\section*{Where does the implicit surface-potential equation of the bulk MOSFET come from?}

\subsection*{Question}

I am writing a long-channel model for a silicon nMOS transistor with a uniformly doped p-type body. The oxide is 10 nm of SiO$_2$, the acceptor density is 10¹⁷ cm$^{-3}$ and the temperature is 300 K. The surface potential $\psi_s$ at a point of the channel with channel potential $V$ is supposed to follow from
\begin{equation}
(V_{GB}-V_{FB}-\psi_s)^2=\gamma^2\left[\psi_s+\phi_t\,e^{(\psi_s-2\phi_F-V)/\phi_t}\right],
\qquad \gamma=\frac{\sqrt{2q\varepsilon_s N_A}}{C_{ox}},
\label{target}
\end{equation}
for $\psi_s\gg\phi_t$. Why is the left side a square, and why does the exponential carry the factor $\phi_t$? I would also like to know whether the equation can be reached without integrating Poisson's equation, so that I can check one argument against the other.

\subsection*{Answer}

The square appears because the energy density of a field is quadratic in the field. The factor $\phi_t$ appears because the electron charge density is integrated over potential, and the integral of $e^{\psi/\phi_t}$ is $\phi_t e^{\psi/\phi_t}$. The first derivation below integrates Poisson's equation once. The second minimises a functional by completing a square.

\subsubsection*{Conventions and model}

Let $x$ run from the oxide interface at $x=0$ into the silicon. The potential $\psi(x)$ is measured from the neutral body, so $\psi\to0$ for $x\to\infty$ and $\psi(0)=\psi_s$. The field is $E=-d\psi/dx$, and $q>0$ is the elementary charge. Further,
\begin{equation}
\phi_t=\frac{k_BT}{q},\qquad \phi_F=\phi_t\ln\frac{N_A}{n_i},\qquad C_{ox}=\frac{\varepsilon_{ox}}{t_{ox}},\qquad V_g=V_{GB}-V_{FB},
\end{equation}
where $C_{ox}$ is a capacitance per area and $V_{FB}$ is the gate-body voltage at which the silicon bands are flat. I take $V_g>0$ and $V\ge0$.

The channel potential $V$ sets the splitting of the quasi-Fermi levels: the electron level lies $qV$ below the hole level, and both are constant in $x$. With Boltzmann statistics the densities in the neutral body, $p_b$ and $n_b$, then satisfy
\begin{equation}
p_b-n_b=N_A,\qquad p_bn_b=n_i^2e^{-V/\phi_t}=\delta N_A^2,\qquad \delta=e^{-(2\phi_F+V)/\phi_t}.
\label{bulk}
\end{equation}
Since $p_b>N_A$, the second relation gives $n_b<\delta N_A$, and the first then gives $p_b<(1+\delta)N_A$. Setting $p_b=N_A$ and $n_b=\delta N_A$ as coefficients therefore changes each of them by a relative amount below $\delta$. The acceptor charge density is written as $-q(p_b-n_b)$, so that the body stays neutral under this replacement.

For numbers I use the static dielectric constant 11.7 of silicon (compiled value, Ioffe Institute, 300 K), an assumed dielectric constant 3.9 for the oxide and an assumed intrinsic density $n_i$ of 10¹⁰ cm$^{-3}$. The numerical results below belong to this model. They start from
\begin{itemize}
\item $\phi_t$ = 25.9 mV and $2\phi_F$ = 0.833 V;
\item $C_{ox}$ = 0.345 $\mu$F/cm$^2$ and $\gamma^2$ = 0.278 V;
\item $\delta$ = 1.00 × 10⁻¹⁴ at $V=0$, and a smaller value at $V>0$.
\end{itemize}

\subsubsection*{Derivation 1: one integration of Poisson's equation}

\textbf{Charge density.} With constant quasi-Fermi levels, holes are thinned by $e^{-\psi/\phi_t}$ and electrons are enriched by $e^{\psi/\phi_t}$ relative to the neutral body. Adding the acceptor charge gives
\begin{equation}
\rho(\psi)=qN_A\left[e^{-\psi/\phi_t}-1-\delta\left(e^{\psi/\phi_t}-1\right)\right].
\label{rho}
\end{equation}
It vanishes at $\psi=0$, as neutrality requires.

\textbf{First integral.} Poisson's equation in one dimension is
\begin{equation}
\frac{d^2\psi}{dx^2}=-\frac{\rho(\psi)}{\varepsilon_s}.
\end{equation}
Multiply both sides by $d\psi/dx$. The left side becomes the derivative of half the squared field:
\begin{equation}
\frac{d}{dx}\left[\frac12\left(\frac{d\psi}{dx}\right)^2\right]=-\frac{\rho(\psi)}{\varepsilon_s}\,\frac{d\psi}{dx}.
\end{equation}
Integrate from $x$ to infinity, where both the field and the potential vanish. On the right, $x$ is replaced by $\psi$ as the integration variable, which is allowed because $\rho$ depends on position through $\psi$ alone:
\begin{equation}
E^2(x)=-\frac{2}{\varepsilon_s}\int_0^{\psi(x)}\rho(\psi')\,d\psi'.
\end{equation}
Inserting (\ref{rho}) and integrating term by term gives
\begin{equation}
E^2=\frac{2qN_A}{\varepsilon_s}\,B(\psi),
\label{field}
\end{equation}
\begin{equation}
B(\psi)=\psi+\phi_t\left(e^{-\psi/\phi_t}-1\right)+\delta\left[\phi_t\left(e^{\psi/\phi_t}-1\right)-\psi\right].
\label{B}
\end{equation}
Because $e^{y}\ge1+y$ for every real $y$, $B$ is positive for $\psi\ne0$. The field therefore cannot change sign where $\psi\ne0$. A positive surface potential has to fall to zero in the body, so $E(0)>0$, and a negative one has to rise to zero, so $E(0)<0$. For $\psi_s=0$ the surface field vanishes, since $B(0)=0$.

\textbf{Connection to the gate.} Relative to flat band, the gate voltage is shared between silicon and oxide:
\begin{equation}
V_g=\psi_s+t_{ox}E_{ox},
\end{equation}
where $E_{ox}$ is the change of the oxide field from its flat-band value. Fixed charge at the interface contributes equally at flat band and at bias, so it cancels from this change. Gauss's law at the interface then reads $\varepsilon_{ox}E_{ox}=\varepsilon_sE_s$, with $E_s=E(0)$. Hence
\begin{equation}
C_{ox}(V_g-\psi_s)=\varepsilon_sE_s.
\label{gauss}
\end{equation}
Squaring this and inserting (\ref{field}) at the surface yields
\begin{equation}
(V_g-\psi_s)^2=\frac{2q\varepsilon_sN_A}{C_{ox}^2}\,B(\psi_s)=\gamma^2B(\psi_s).
\label{full1}
\end{equation}
Squaring loses the sign of the field, so the root has to be chosen with (\ref{gauss}). For $\psi_s\le0$ the left side of (\ref{gauss}) would be positive, while $E_s\le0$. Hence $\psi_s>0$, which makes $E_s>0$, and the solution obeys $0<\psi_s<V_g$.

\textbf{Reduction to the short form.} Write $u=\psi_s/\phi_t$. The bracket in the question is $B_0=\phi_t(u+\delta e^u)$, and (\ref{B}) shows that $B=B_0-D$ with
\begin{equation}
D=\phi_t\left[1-e^{-u}+\delta(1+u)\right].
\end{equation}
The omitted part satisfies
\begin{equation}
0<\frac{D}{B_0}<\frac1u=\frac{\phi_t}{\psi_s}.
\label{bound}
\end{equation}
To prove the upper bound, multiply out. The claim becomes
\begin{equation}
u(1-e^{-u})+\delta(u+u^2)<u+\delta e^u .
\end{equation}
The first term on the left is below $u$. For the second, the exponential series gives
\begin{equation}
e^u-u-u^2>1-\frac{u^2}{2}+\frac{u^3}{6},
\end{equation}
and the right side has its minimum over $u>0$ at $u=2$, where it equals $1/3$. So $e^u>u+u^2$, and the claim holds.

For $\psi_s\gg\phi_t$ the bracket $B$ may thus be replaced by $B_0$. Since $\delta e^{u}=e^{(\psi_s-2\phi_F-V)/\phi_t}$, equation (\ref{full1}) turns into (\ref{target}). This completes the first derivation. At $\psi_s=4\phi_t$ the bound (\ref{bound}) is still $1/4$, so the condition has to be read as ``much greater than'', with $\phi_t/\psi_s$ as the measure.

\textbf{Numbers.} The short form (\ref{target}) and the full form (\ref{full1}) can each be solved for $\psi_s$ by bracketing the root between $0$ and $V_g$. The last column is the surface electron density divided by the doping, $n_s/N_A=\delta e^{\psi_s/\phi_t}$, from the short form.

\begin{center}
\begin{tabular}{ccccc}
$V_g$ (V) & $V$ (V) & $\psi_s$, short (V) & $\psi_s$, full (V) & $n_s/N_A$ \\
\hline
0.8 & 0 & 0.4472 & 0.4545 & 3.25 × 10⁻⁷ \\
1.5 & 0 & 0.9028 & 0.9040 & 14.6 \\
2.5 & 0 & 0.9794 & 0.9794 & 283 \\
2.5 & 0.5 & 1.452 & 1.452 & 96.6 \\
\end{tabular}
\end{center}

The full form gives the larger $\psi_s$, because $B<B_0$ leaves less voltage across the oxide. The difference is 7.37 mV in the first row and 0.0874 mV in the third.

The last two rows show the effect of the channel potential. Raising $V$ by 0.5 V raises $\psi_s$ by 0.472 V, which is less than the change in $V$. The reason can be read from (\ref{target}): the exponential term equals $(V_g-\psi_s)^2/\gamma^2-\psi_s$, which falls as $\psi_s$ rises toward $V_g$. A larger $\psi_s$ therefore goes with a smaller $\psi_s-V$.

The gate voltage $V_g$ is varied in the plot of the full-form $\psi_s$, for $V=0$ and $V$ = 0.5 V, with the oxide thickness held at 10 nm, the doping at 10¹⁷ cm$^{-3}$ and the temperature at 300 K. The two curves coincide at low $V_g$, and each flattens after $\psi_s$ has passed its own marked value of $2\phi_F+V$.

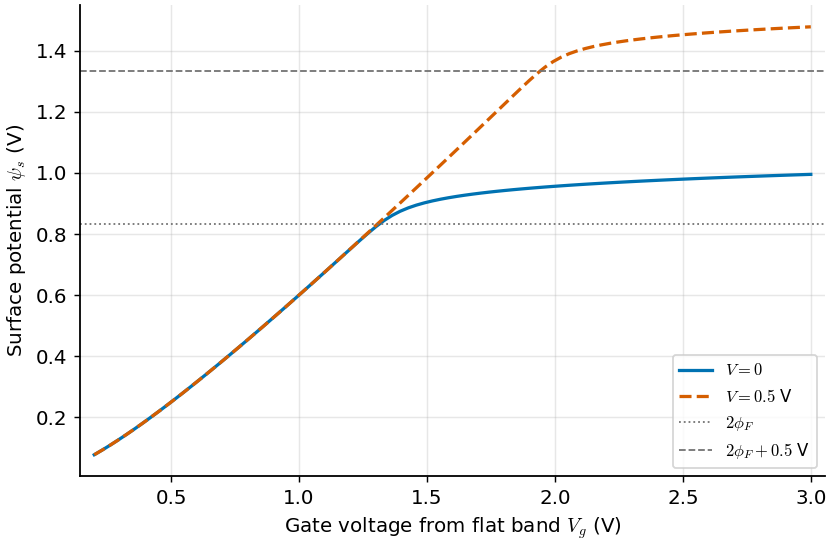

\subsubsection*{Derivation 2: completing the square in a functional}

This route finds the state of the whole gate--oxide--silicon column as a minimum. It obtains the bracket from carrier pressures, and Poisson's equation does not have to be integrated to reach the surface potential.

\textbf{Carrier pressures.} Treat electrons and holes as ideal gases with pressures $P_n=k_BTn$ and $P_p=k_BTp$. At constant temperature the Gibbs--Duhem relation is $dP=n\,d\mu$ for electrons, with $\mu$ the chemical potential without its electrostatic part, and likewise for holes. Constant quasi-Fermi levels require $d\mu_n=q\,d\psi$ and $d\mu_p=-q\,d\psi$. Hence
\begin{equation}
dP_n=qn\,d\psi,\qquad dP_p=-qp\,d\psi .
\label{pressure}
\end{equation}
With the ideal-gas law these integrate to $n=n_be^{\psi/\phi_t}$ and $p=p_be^{-\psi/\phi_t}$.

Now define an energy per volume from the excess pressures and the acceptor charge:
\begin{equation}
W(\psi)=k_BT\left[(p-p_b)+(n-n_b)\right]+q(p_b-n_b)\psi .
\label{W}
\end{equation}
By (\ref{pressure}) its derivatives are
\begin{equation}
W'(\psi)=q\left[n-p+p_b-n_b\right]=-\rho,\qquad W''(\psi)=\frac{q(n+p)}{\phi_t}>0 .
\end{equation}
Since $W(0)=W'(0)=0$ and $W$ is convex, $W$ is positive for $\psi\neq0$ and increases for $\psi>0$.

\textbf{The functional.} For profiles that vanish deep in the body, consider
\begin{equation}
\mathcal A[\psi]=\frac{C_{ox}}2\left(V_g-\psi(0)\right)^2+\int_0^\infty\left[\frac{\varepsilon_s}{2}\left(\frac{d\psi}{dx}\right)^2+W(\psi)\right]dx .
\label{A}
\end{equation}
Its stationary point is the electrostatic state. To see this, replace $\psi$ by $\psi+t\eta$, differentiate at $t=0$ and integrate by parts once:
\begin{equation}
\left.\frac{d\mathcal A}{dt}\right|_{0}=-\left[C_{ox}(V_g-\psi_s)+\varepsilon_s\psi'(0)\right]\eta(0)+\int_0^\infty\left[-\varepsilon_s\psi''+W'(\psi)\right]\eta\,dx .
\end{equation}
This vanishes for every $\eta$ precisely when the charge density $-W'$ is the source of the field in the silicon and the change of the displacement from its flat-band value is continuous at the interface. Each term of (\ref{A}) is convex in $\psi$, and the gradient term is strictly so for profiles that vanish at infinity. The stationary profile is therefore the unique minimum, and it is enough to find that minimum.

\textbf{Completing the square.} For any value of the slope,
\begin{equation}
\frac{\varepsilon_s}{2}\psi'^2+W=\frac{\varepsilon_s}{2}\left(\psi'+\sqrt{\frac{2W}{\varepsilon_s}}\right)^2-\psi'\sqrt{2\varepsilon_sW(\psi)} .
\label{square}
\end{equation}
The last term is a total derivative. Its integral over depth depends on the end values of $\psi$ alone:
\begin{equation}
-\int_0^\infty\psi'\sqrt{2\varepsilon_sW(\psi)}\,dx=\int_0^{\psi_s}\sqrt{2\varepsilon_sW(\psi)}\,d\psi .
\end{equation}
Dropping the non-negative square gives, for every profile with surface value $\psi_s\ge0$,
\begin{equation}
\mathcal A[\psi]\ge G(\psi_s)=\frac{C_{ox}}2(V_g-\psi_s)^2+\int_0^{\psi_s}\sqrt{2\varepsilon_sW(\psi)}\,d\psi .
\label{G}
\end{equation}
The bound is attained when the square vanishes, that is, for the profile with slope $-\sqrt{2W/\varepsilon_s}$. Near $\psi=0$ this slope is proportional to $\psi$, so the profile decays exponentially into the body and is admissible.

A surface value $\psi_s\le0$ cannot win. It makes the oxide term at least $C_{ox}V_g^2/2=G(0)$, while $G'(0)=-C_{ox}V_g<0$ shows that some positive $\psi_s$ lies below $G(0)$.

\textbf{Minimum over one number.} The problem has shrunk from a function to the single variable $\psi_s$. Setting the derivative of $G$ to zero gives
\begin{equation}
C_{ox}(V_g-\psi_s)=\sqrt{2\varepsilon_sW(\psi_s)} .
\label{Gmin}
\end{equation}
The left side falls and the right side rises with $\psi_s$, so there is one solution, and it lies between $0$ and $V_g$.

\textbf{The bracket.} Insert $p_b=N_A$ and $n_b=\delta N_A$ into (\ref{W}) and use $k_BT=q\phi_t$:
\begin{equation}
W(\psi_s)=qN_A\left[\phi_t\left(e^{-\psi_s/\phi_t}-1\right)+\delta\phi_t\left(e^{\psi_s/\phi_t}-1\right)+(1-\delta)\psi_s\right].
\end{equation}
Two contributions are kept for $\psi_s\gg\phi_t$: the acceptor term $qN_A\psi_s$ and the surface electron pressure $qN_A\phi_t\,\delta e^{\psi_s/\phi_t}$. The lost hole pressure is below $qN_A\phi_t$ in size, hence below a fraction $\phi_t/\psi_s$ of the acceptor term. The remaining terms sum to $-qN_A\delta(\phi_t+\psi_s)$, a fraction $\delta(1+\phi_t/\psi_s)$ of the acceptor term. Dropping both and squaring (\ref{Gmin}) gives
\begin{equation}
C_{ox}^2(V_g-\psi_s)^2=2q\varepsilon_sN_A\left[\psi_s+\phi_te^{(\psi_s-2\phi_F-V)/\phi_t}\right].
\end{equation}
Division by $C_{ox}^2$ yields (\ref{target}) again. In this reading, $\phi_t$ times the exponential is the surface electron pressure divided by $qN_A$.

\textbf{Two numerical checks.} First, take $V_g$ = 2.5 V and $V=0$, and start from the full-form root of the table. Moving $\psi_s$ up by 1 mV raises $G$ by 4.72 × 10⁻⁸ J/m$^2$. Moving it down by the same amount raises $G$ by 4.65 × 10⁻⁸ J/m$^2$. The root found from Poisson's equation thus sits at the minimum of $G$ to within this step.

Second, test the bound with a competitor. For $V_g$ = 0.8 V, take the trial profile $\psi=\psi_se^{-\kappa x}$ with the full-form $\psi_s$. Its silicon part of $\mathcal A$ is
\begin{equation}
\frac{\varepsilon_s\kappa\psi_s^2}{4}+\frac1\kappa\int_0^{\psi_s}\frac{W(\psi)}{\psi}\,d\psi,
\end{equation}
whose minimum over $\kappa$ is $\psi_s\left[\varepsilon_s\int_0^{\psi_s}(W/\psi)\,d\psi\right]^{1/2}$. This exceeds the integral in (\ref{G}) by 2.59 percent, in accord with the inequality.

\subsubsection*{What each route assumes}

\textbf{Both routes} share the physical model:
\begin{itemize}
\item The potential varies in depth alone: the second derivative along the channel is left out of the electrostatics.
\item The acceptors are uniform and fully ionised.
\item Carriers are classical and non-degenerate, with densities fixed by the local potential, and the quasi-Fermi levels are constant in depth.
\item The oxide and its interface hold no charge that changes with bias, so $V_{FB}$ is a constant.
\item The body is deep enough for $\psi$ and the field to vanish, and $\delta\ll1$.
\item The short form needs $V_g>0$ and $\psi_s\gg\phi_t$.
\end{itemize}

\textbf{Derivation 1} takes Poisson's equation and Gauss's law as its starting points. Its key step needs $\rho$ to depend on $x$ through $\psi$ alone. With a doping profile $N_A(x)$, the product $\rho\,d\psi/dx$ would no longer be the derivative of a function of $\psi$. The step does not need convexity of $W$. It does need a separate argument for the sign of the field, because it delivers $E^2$.

\textbf{Derivation 2} takes the functional (\ref{A}) as its starting point, with the ideal-gas law and the Gibbs--Duhem relation for the carriers. It needs $W\ge0$ for the square root in (\ref{square}), and it uses convexity to identify the stationary state with the minimum. Uniform doping enters where the cross term is integrated as a total derivative. Surface values $\psi_s\le0$ are excluded by comparing the oxide term with $G(0)$; the minimum of $G$ over $\psi_s\ge0$ then lies at $0<\psi_s<V_g$.